# How much electrostatic field leaks through a slotted Faraday shield?

**Question**

I have a planar inductive source with a fine printed Faraday shield between the coil and the plasma. The shield is a flat array of parallel, grounded metal strips with a period of 3 mm and slots 0.5 mm wide. I represent the plasma by a grounded conducting plane 10 mm behind the shield.

The slots make up a fraction 0.167 of the area. Does that same fraction of the coil's electrostatic field reach the plasma? If not, how do I derive the right number from the strip geometry, and how far behind the shield must the plane be for the formula to hold?

**Answer**

The open area fraction is the wrong measure. For period $p$, slot width $w$ and distance $h$ to the grounded plane, the mean normal field behind the shield, divided by the mean normal field in front of it, is

$$
\frac{E_2}{E_1}=\frac{t}{h+t},\qquad 
t=\frac{p}{2\pi}\ln\frac{1}{\cos(\pi w/2p)} .
$$

The length $t$ depends on the shield alone. The derivation finds one potential for the strips, averages it over a period, and then adds the grounded plane.

## Premises and conventions

1. The strips are infinitely thin, perfectly conducting, infinitely long and all at zero potential. They lie in the plane $y=0$, with $0<w<p$.
2. The coil is on the side $y>0$. The plasma is replaced by a plane at zero potential at $y=-h$.
3. The permittivity is the same on both sides of the shield, and there is no space charge between the conductors or in the region above the shield considered here.
4. The dimensions are small compared with the wavelength, so the electrostatic part of the field is $-\nabla\varphi$ with $\nabla^2\varphi=0$ at each instant. The induced field of the coil current is not counted.
5. Far above the shield, on the scale of $p$, the electrostatic field is uniform and normal to the shield. The potential therefore depends on $x$ and $y$ alone and has period $p$ in $x$.

I count the field as positive when it points from the coil towards the plasma, so the normal field is $E=\partial\varphi/\partial y$. A bar denotes the average over one period in $x$. Then $E_1=d\bar\varphi/dy$ above the shield and $E_2=d\bar\varphi/dy$ in the gap.

These two numbers do not depend on the height at which they are taken. Averaging Laplace's equation removes the $x$ derivative by periodicity and leaves $d^2\bar\varphi/dy^2=0$ on each side. "Incident" means the total field $E_1$ on the coil side with the shield in place.

## Step 1: a potential that vanishes on the strips

Put the origin at the centre of a strip and use the dimensionless quantities

$$
X=\frac{\pi x}{p},\qquad Y=\frac{\pi y}{p},\qquad \theta=\frac{\pi w}{2p},\qquad 0<\theta<\frac{\pi}{2}.
$$

The central strip is $Y=0$, $|X|\le \pi/2-\theta$. Define

$$
W=\frac{\sin(X+iY)}{\cos\theta},\qquad
\cosh V=\frac{|W-1|+|W+1|}{2},\qquad V\ge 0,
$$

and $v=(p/\pi)V$. This function has the properties needed.

**It is harmonic off the strips.** Write $W=\sin(U+iV)$. Direct expansion gives

$$
|\sin(U+iV)\mp1|=\cosh V\mp\sin U ,
$$

whose sum is $2\cosh V$, in agreement with the definition. For $V>0$ the derivative $\cos(U+iV)$ of the sine is nonzero, so $U+iV$ is locally an analytic function of $W$, and hence of $X+iY$. Its imaginary part $V$ is harmonic.

**It vanishes on the strips and nowhere else.** $V=0$ requires the two distances $|W\mp1|$ to add up to 2, so $W$ is real and lies between $-1$ and $1$. Now $\sin(X+iY)$ is real either for $Y=0$ or for $\cos X=0$. In the second case its modulus is $\cosh Y\ge1>\cos\theta$, which is too large. What remains is $Y=0$ with $|\sin X|\le\cos\theta$. These are the strips.

**It is even in $y$ and has period $p$ in $x$.** Changing the sign of $Y$ replaces $W$ by its complex conjugate, which leaves both distances unchanged. Adding $\pi$ to $X$ replaces $W$ by $-W$, which swaps them.

**Its far form contains the length $t$.** For large $|Y|$, $|W|$ approaches $e^{|Y|}/(2\cos\theta)$ and $\cosh V$ approaches $|W|$, both in the sense that the ratio tends to 1. Therefore $V-|Y|\to\ln(1/\cos\theta)$, or

$$
v-|y|\;\to\;\frac{p}{\pi}\ln\frac1{\cos\theta}=2t .
$$

## Step 2: the averaged condition at the shield

The function $y$ is also harmonic and vanishes on the strips. Consider the combination

$$
\varphi_0=Ay+Bv .
$$

The average $\bar v$ is linear in $y$ on each side and approaches $|y|+2t$, so $\bar v=|y|+2t$ at every $y$. By continuity this includes $y=0$. Hence

$$
E_1=A+B,\qquad E_2=A-B,\qquad \bar\varphi_0(0)=2tB .
$$

Eliminating $B=(E_1-E_2)/2$ gives

$$
\bar\varphi_0(0)=t\,(E_1-E_2).
$$

The strips are at zero potential, but the slots are not, and their potential gives the shield plane a nonzero average. The factor $\tfrac12$ that turns the offset $2t$ into $t$ comes from $B$ being half the jump in the field.

## Step 3: the grounded plane

In the gap the average potential is linear. It must fall from $\bar\varphi_0(0)$ at the shield to zero at $y=-h$, so

$$
E_2h=\bar\varphi_0(0)=t\,(E_1-E_2).
$$

Collecting the terms in $E_2$ gives $E_2(h+t)=tE_1$, and therefore

$$
\boxed{\frac{E_2}{E_1}=\frac{t}{h+t}}
$$

This step grounds the average potential of the plane. The potential $\varphi_0$ still has a ripple along $x$ at $y=-h$, which a real conductor would not allow. Step 4 bounds the resulting error.

## Step 4: how far away must the plane be?

Take $E_1>0$. Then $B=E_1h/[2(h+t)]$ is positive. On the plane $\varphi_0=Br(x)$, where

$$
r(x)=v(x,-h)-h-2t,\qquad \bar r=0 .
$$

Let the true potential be $\varphi_0+\psi$, with $E_1$ held fixed. The correction $\psi$ is harmonic, periodic and bounded. It is zero on the strips, equals $-Br$ on the plane, and has no mean gradient above the shield.

**A bound on $\psi$.** Above the shield $\psi$ tends to a constant, its average over $y=0$. Because $\psi=0$ on the strips, the modulus of this constant is at most $w/p$ times the largest $|\psi|$ in the slots. A nonzero $|\psi|$ thus cannot have its largest value at infinity. By the maximum principle the largest value lies on the conductors, so $|\psi|\le B\max|r|$ everywhere.

**The change in the transmitted field.** In the gap $\bar\psi$ is linear, with $\bar\psi(-h)=0$ and $|\bar\psi(0)|\le (w/p)B\max|r|$. The mean field in the gap changes by $\bar\psi(0)/h$. Dividing by $E_2=2tB/h$ gives

$$
\left|\frac{\Delta E_2}{E_2}\right|\le\frac{w}{p}\,\frac{\max|r|}{2t}.
$$

**The size of the ripple.** Let $H=\pi h/p$. Along the plane, $W$ runs around an ellipse with semi-axes

$$
a=\frac{\cosh H}{\cos\theta},\qquad b=\frac{\sinh H}{\cos\theta},\qquad a^2-b^2=1+\tan^2\theta .
$$

Curves of constant $V$ are ellipses with semi-axes $\cosh V$ and $\sinh V$. Choose $V_1$ and $V_2$ by $\sinh V_1=b$ and $\cosh V_2=a$. The first ellipse has the other semi-axis $\sqrt{1+b^2}\le a$ and lies inside the path of $W$. The second has the other semi-axis $\sqrt{a^2-1}\ge b$ and encloses it. So $V_1\le V\le V_2$ on the plane. The average of $V$ lies in the same interval, and $|r|\le(p/\pi)(V_2-V_1)$.

Next, use $e^{V}=\cosh V+\sinh V$ and rationalise the differences of roots:

$$
e^{V_2}-e^{V_1}
=\frac{\tan^2\theta}{a+\sqrt{1+b^2}}+\frac{\tan^2\theta}{\sqrt{a^2-1}+b}
\le\frac{\tan^2\theta}{b}.
$$

Both denominators are at least $2b$, which gives the inequality. Since $e^{V_1}\ge2b$ and $\ln(1+u)\le u$ for $u\ge0$,

$$
V_2-V_1\le\frac{e^{V_2}-e^{V_1}}{e^{V_1}}\le\frac{\tan^2\theta}{2b^2}=\frac{\sin^2\theta}{2\sinh^2H}.
$$

Finally, $\ln(1/\cos\theta)=-\tfrac12\ln(1-\sin^2\theta)\ge\tfrac12\sin^2\theta$. Hence $\max|r|/(2t)\le1/\sinh^2H$, and

$$
\left|\frac{\Delta E_2}{E_2}\right|\le\frac{w/p}{\sinh^2(\pi h/p)} .
$$

The bound falls exponentially once $h$ exceeds the period. At $h=p$ it is less than a hundredth of $w/p$, so a distance of one period is enough for the formula to hold to that accuracy.

## Why the open fraction gives the wrong answer

Within a slot, $v$ is smooth and even in $y$, so $\partial v/\partial y=0$ there. For $\varphi_0$ the normal field in the slot is therefore uniform:

$$
\left.\frac{\partial\varphi_0}{\partial y}\right|_{\text{slot}}=A=\frac{E_1+E_2}{2}.
$$

Averaged over the whole shield, the flux through the slots is $(w/p)(E_1+E_2)/2$. The mean flux that arrives at the plane is $E_2$. By Gauss's law, the difference ends, as a net flux, on the undersides of the strips. Passing through a slot is thus not the same as reaching the plasma.

The formula for $t$ also shows how the slot width matters. Because $\ln(1/\cos\theta)$ approaches $\theta^2/2$ for small $\theta$,

$$
t\to\frac{\pi w^2}{16p}\qquad (w/p\to0).
$$

At fixed $p$, narrow slots leak in proportion to $w^2$ when also $t\ll h$. At fixed $w/p$, the length $t$ is proportional to $p$. A finer pattern with the same open fraction and the same $h$ therefore transmits less electrostatic field.

## Your shield in numbers

With $p=$ 3 mm, $w=$ 0.5 mm and $h=$ 10 mm:

- The angle is $\theta=$ 0.262 rad.
- The shield length is $t=$ 0.0166 mm.
- The transmitted fraction is $E_2/E_1=$ 0.00165.

This is less than a fiftieth of the open fraction 0.167. The flux through the slots is 0.0835 of the incident flux, so most of what enters the slots ends on the undersides of the strips.

The transmitted fraction lies below the open fraction at every slot width shown, by a factor that grows as the slots narrow. Both are plotted against $w$ on logarithmic axes, together with the flux through the slots as a fraction of the incident flux, for fixed $p=$ 3 mm and $h=$ 10 mm. The vertical line marks your slot width of 0.5 mm.

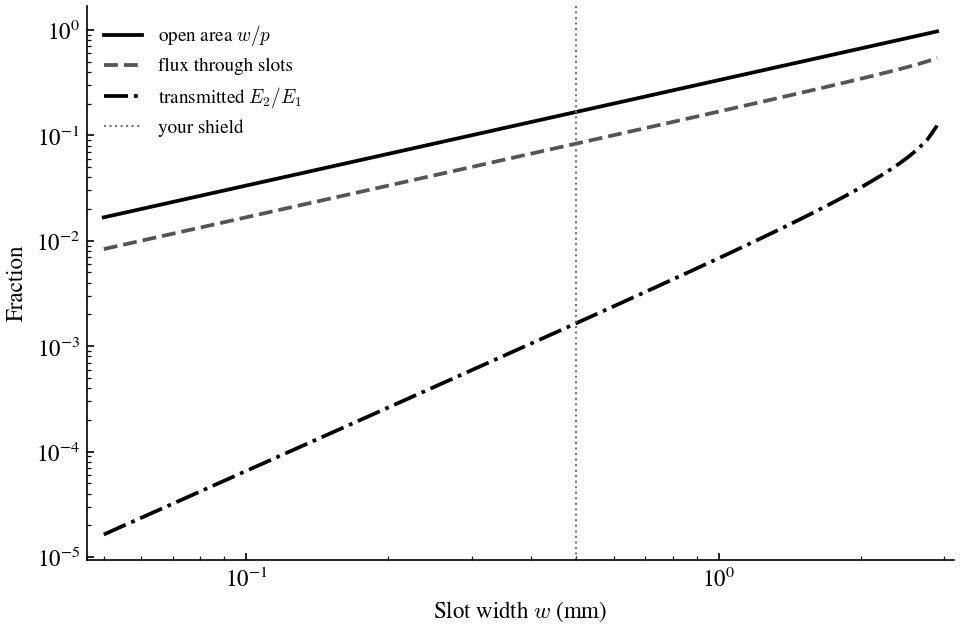

For an assumed coil-side field amplitude of 20 V/mm, the mean field in the gap is 0.0331 V/mm, and the average potential of the shield plane is 0.331 V. The relative error from the ripple at the grounded plane is at most 5.3 × 10⁻¹⁰.